Dear Ines,

When the Nb tip on your Co film passes from the normal to the superconducting state, the zero-bias conductance of a ballistic, transparent contact changes by the factor 2(1 − P). The P in this factor compares numbers of conducting modes. Putting the polarisation of the density of states in its place gives a wrong answer, and below I follow that error from its first line to its cost in ohms.

THE MODEL AND ITS CONVENTIONS

The contact is a circular opening of radius a and area A = πa² between a ferromagnet F and the tip. The tip is either a normal metal N or a spin-singlet s-wave superconductor S. Conductances are linear-response values at zero temperature, summed over both spins, and e > 0 is the elementary charge.

The interface conserves spin and the wavevector component k∥ parallel to it. Transparent means that every electron arriving from F enters the tip metal with probability one when the tip is normal, and does not come back. The opening is taken wide enough for sums over k∥ to become integrals.

Each spin has one parabolic band with a spherical Fermi surface. For spin s, let k_s be the Fermi wavevector, m_s the effective mass, v_s = ħk_s/m_s the Fermi speed, n_s the density of states at the Fermi level per volume and energy, and N_s the number of modes arriving at the opening. "Up" denotes the spin with more modes, so N↑ > N↓. Two polarisations must be kept apart:

P = (N↑ − N↓)/(N↑ + N↓)   (modes)
Pₙ = (n↑ − n↓)/(n↑ + n↓)   (density of states)

For the contact I use these assumed parameters: P = 0.42, k↑ = 11 nm⁻¹, a = 5 nm, m↑ equal to the free-electron mass, and m↓/m↑ = 3. The numbers below therefore belong to this model of a superconducting tip on a ferromagnetic film, and they are not measured properties of Nb or Co.

Since N_s is proportional to k_s², as shown below, the assumed P fixes k↓ = k↑ √[(1 − P)/(1 + P)] = 7.03 nm⁻¹. A parabolic band holds k³/(6π²) electrons per volume and spin. Differentiating this with respect to energy gives

n_s = m_s k_s/(2π²ħ²).

The two densities of states are n↑ = 7.31 and n↓ = 14.0 eV⁻¹ nm⁻³. The down spin has fewer modes but the larger density of states, because its heavier mass outweighs its smaller wavevector.

WRONG ATTEMPT: THE ANSWER OF THIS SECTION IS FALSE

(W1) With the tip normal, every mode of either spin transmits, so G_FN = (e²/h)(N↑ + N↓).

(W2) With the tip superconducting, each down mode is paired with one up mode and the surplus up modes carry no net current, so G_FS = (4e²/h)N↓.

(W3) The ratio is therefore G_FS/G_FN = 4N↓/(N↑ + N↓).

(W4) The electrons that conduct are those at the Fermi level, and n_s counts them. Hence N↓/N↑ = n↓/n↑.

(W5) Inserting this in (W3) gives G_FS/G_FN = 4n↓/(n↑ + n↓) = 2(1 − Pₙ).

(W6) The densities of states above give Pₙ = −0.314, and so G_FS/G_FN = 2.63. This is the wrong answer.

THE SYMPTOM

The value in (W6) breaks a bound that follows from counting charge. Let an electron at the Fermi level arrive from F in one mode. Let Rₑ be the probability that it returns as an electron, and Rₕ the probability that a hole returns instead. The first process cancels the incoming current. The second doubles it, because a returning hole carries charge in the same sense as the incoming electron. Summed over all arriving electron modes of both spins,

G_FS = (e²/h) Σ (1 − Rₑ + Rₕ).

At the Fermi level the superconductor has no quasiparticle states that could carry the electron away, so Rₑ + Rₕ = 1. The conductance becomes

G_FS = (2e²/h) Σ Rₕ.

There are N↑ + N↓ terms in the sum, and none exceeds one. Dividing by G_FN from (W1) shows that G_FS/G_FN is twice the mean value of Rₕ. It therefore cannot exceed 2.

The wrong attempt needs a mean probability of 1.31. The model's parameters are admissible, yet the result is a probability above one, so one of the lines (W1) to (W5) must be false.

Taking the modulus of Pₙ is no cure. The expression 2(1 − |Pₙ|) equals 1.37 in this model, which respects the bound and so hides the symptom. It still differs from the correct value derived below.

THE FAULTY LINE

The faulty line is (W4). A density of states counts the electrons present in a volume. A contact draws on the electrons that reach an area in a given time, and that number depends on their speed as well.

To make this quantitative, take one spin and let μ be the cosine of the angle between an electron's velocity and the contact normal. On a spherical Fermi surface the fraction of states with cosine between μ and μ + dμ is dμ/2. Those with μ > 0 approach the opening at normal speed v_s μ. The number of states arriving per time and per energy is

A n_s ∫₀¹ v_s μ dμ/2 = A n_s v_s/4.

One mode delivers 1/h states per time and per energy: its one-dimensional density of right-moving states is 1/(h v), with v the speed along the mode, and multiplication by v removes the speed. Dividing the arrival rate by 1/h gives the number of modes,

N_s = (hA/4) n_s v_s.

This line replaces (W4). The ratio of mode numbers is

N↓/N↑ = (n↓v↓)/(n↑v↑),

and (W4) dropped the speeds. In the model they are v↑ = 1.27 × 10⁶ m/s and v↓ = 2.71 × 10⁵ m/s. Their quotient w = v↑/v↓ = 4.69 is far from one.

THE MENDED DERIVATION

Step 1: count the modes. Inserting n_s and v_s for the parabolic band into the last formula for N_s, the mass cancels:

N_s = (hA/4) · m_s k_s/(2π²ħ²) · ħk_s/m_s = A k_s²/(4π).

A direct count agrees. The allowed k∥ fill a disc of area πk_s², and each occupies an area (2π)²/A, which again gives A k_s²/(4π). This also justifies the relation used earlier to obtain k↓ from P. The numbers are N↑ = 756 and N↓ = 309, left unrounded to integers in the calculation because the count is an integral.

Step 2: find the partners. In a singlet superconductor an arriving up electron is converted into a hole in the down band with the same k∥. That hole can travel away into F if the down band has a propagating state there, which requires |k∥| < k↓. The two discs are concentric and the down disc is the smaller. The up modes thus fall into two groups: N↓ of them in the inner disc have a partner, and N↑ − N↓ of them in the outer ring have none.

Step 3: compute the probability Rₕ. Place a thin layer of normal tip metal between F and S. Let the interface between F and this layer have, for a given k∥, the reflection amplitude r_s seen from F, −r_s seen from the layer, and the transmission amplitude t_s = √(1 − r_s²) both ways. Real amplitudes with 0 ≤ r_s ≤ 1 are chosen here. At the Fermi level each conversion at S between electron and hole has unit probability. The phase of the superconductor drops out of a complete round, and with a suitable choice of that phase each conversion multiplies the amplitude by −i.

An up electron enters with amplitude t↑ and is converted into a hole. The hole either leaves with amplitude t↓ or starts another round. One round consists of a hole reflection, a conversion, an electron reflection and another conversion, and its factor is

(−r↓)(−i)(−r↑)(−i) = −r↑r↓.

Summing the geometric series gives the amplitude −i t↑t↓/(1 + r↑r↓) for a returning hole, and hence

Rₕ = (1 − r↑²)(1 − r↓²)/(1 + r↑r↓)².

The amplitude for a returning electron is the direct reflection plus the paths through the layer:

r↑ + t↑² r↓/(1 + r↑r↓) = (r↑ + r↓)/(1 + r↑r↓).

Its square is Rₑ, and Rₑ + Rₕ = 1, as the conservation of probability demands.

Now apply the premise of transparency. In the inner disc r↑ = r↓ = 0, so Rₕ = 1. In the outer ring r↑ = 0, but the down spin has no propagating state in F and is totally reflected, so r↓ = 1 and Rₕ = 0. A phase in that total reflection would change nothing, because r↑ = 0 removes the product r↑r↓ and t↓ = 0 closes the exit for the hole.

The surplus electrons thus do enter the tip metal. They are turned into holes that find no way out, are turned back into electrons, and return to F. Their net contribution to the current is zero.

Step 4: add the contributions. Arriving up electrons contribute N↓ to Σ Rₕ. Arriving down electrons all lie in the inner disc, and the formula for Rₕ is symmetric in the two spins, so they contribute another N↓. Therefore

G_FS = (2e²/h) · 2N↓ = (4e²/h)N↓,

which confirms (W2).

Step 5: form the ratio. From the definition of P, 1 − P = 2N↓/(N↑ + N↓). Hence

G_FS/G_FN = 4N↓/(N↑ + N↓) = 2(1 − P), with P = (n↑v↑ − n↓v↓)/(n↑v↑ + n↓v↓).

The second form of P shows where the density of states enters: weighted by the Fermi speed. For equal mode numbers the ratio is 2, the largest value the bound permits. It falls linearly with P, passes one at P = 1/2, and vanishes when there are no down modes.

THE SIZE OF THE ERROR FOR YOUR CONTACT

With the assumed P = 0.42 the correct ratio is 1.16. The conductance rises when the tip becomes superconducting, but by much less than the doubling of an unpolarised contact. In resistances, with no series resistance included:

Tip normal: 24.2 Ω
Tip superconducting, correct: 20.9 Ω
Tip superconducting, wrong attempt: 9.22 Ω

The wrong attempt overstates the superconducting-state conductance by a factor of 2.27. The version with the modulus, 2(1 − |Pₙ|), overstates it by a factor of 1.18.

The size of the error is governed by w. Writing n_s as N_s/v_s up to a common factor gives

Pₙ = [(1 + P) − w(1 − P)]/[(1 + P) + w(1 − P)].

For 0 ≤ P < 1 the two polarisations agree if w = 1, and for no other w. Pₙ turns negative, and the ratio in (W5) exceeds 2, when w is larger than N↑/N↓ = (1 + P)/(1 − P). In the model this threshold is 2.45, and w lies above it.

Below the threshold the slip gives no such warning. Give both bands the same mass and keep P = 0.42. Then w = k↑/k↓ = 1.56, the density-of-states polarisation is 0.220, and the false formula yields a ratio of 1.56. This value respects the bound, yet it is too large by a factor of 1.34. A ratio below 2 is therefore no proof that the right polarisation was used.

The plot below shows the correct ratio 2(1 − P) and the false 2(1 − Pₙ) against P, the latter at fixed mass ratios m↓/m↑ = 3 and 1. With the heavier down band the false curve breaks the bound until P reaches 0.80, whereas with equal masses it never does. Both false curves nevertheless lie above the correct line everywhere between P = 0 and P = 1.

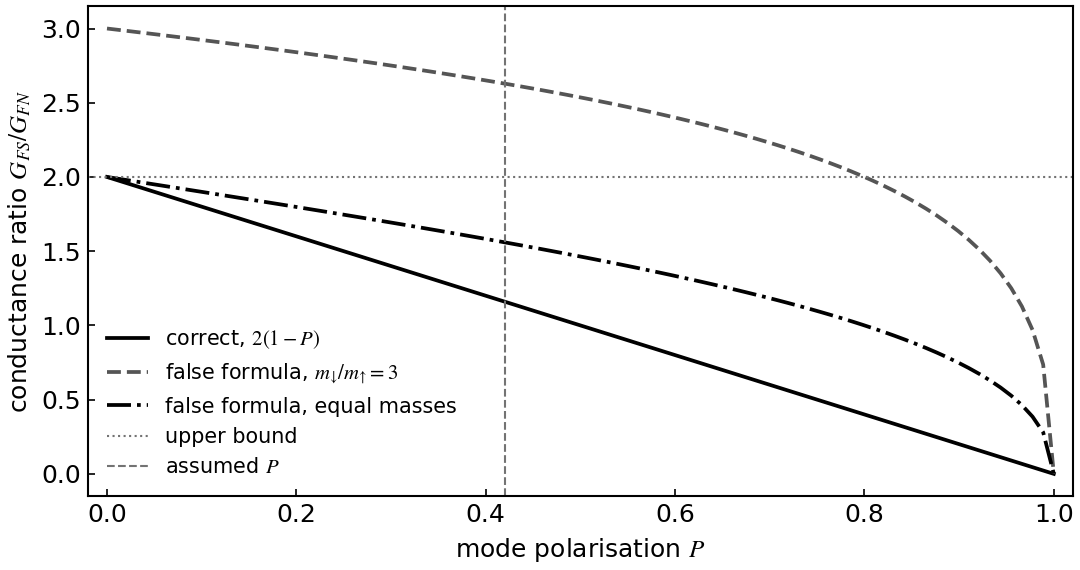

READING YOUR DATA IN THE OTHER DIRECTION

If you measure the ratio g = G_FS/G_FN on a contact that meets the premises above, the polarisation follows from

P = 1 − g/2.

This is the mode polarisation. Suppose your contact behaved as the model does and gave g = 1.16. You would recover P = 0.42 and with it N↑/N↓ = 2.45. Reporting that number as n↑/n↓ would repeat the slip in reverse, since the model has n↑/n↓ = 0.522. The two quotients differ by the factor w, and here they even disagree about which spin has the larger density of states.

To compare g with a calculated band structure, then, ask for the density of states and the Fermi speed of each spin. For spherical Fermi surfaces their product n_s v_s is enough. For a Fermi surface of another shape, the same counting of arrivals replaces v_s/4 by the average of the velocity component along the contact normal, taken over all states of that spin at the Fermi level, with receding states counted as zero. The mode numbers then give P. The formula 2(1 − P) carries over if the interface still conserves k∥ and is transparent, if F and the tip metal each have at most one arriving mode per spin at each k∥, and if every down mode has an up partner.

With best wishes,
Tomas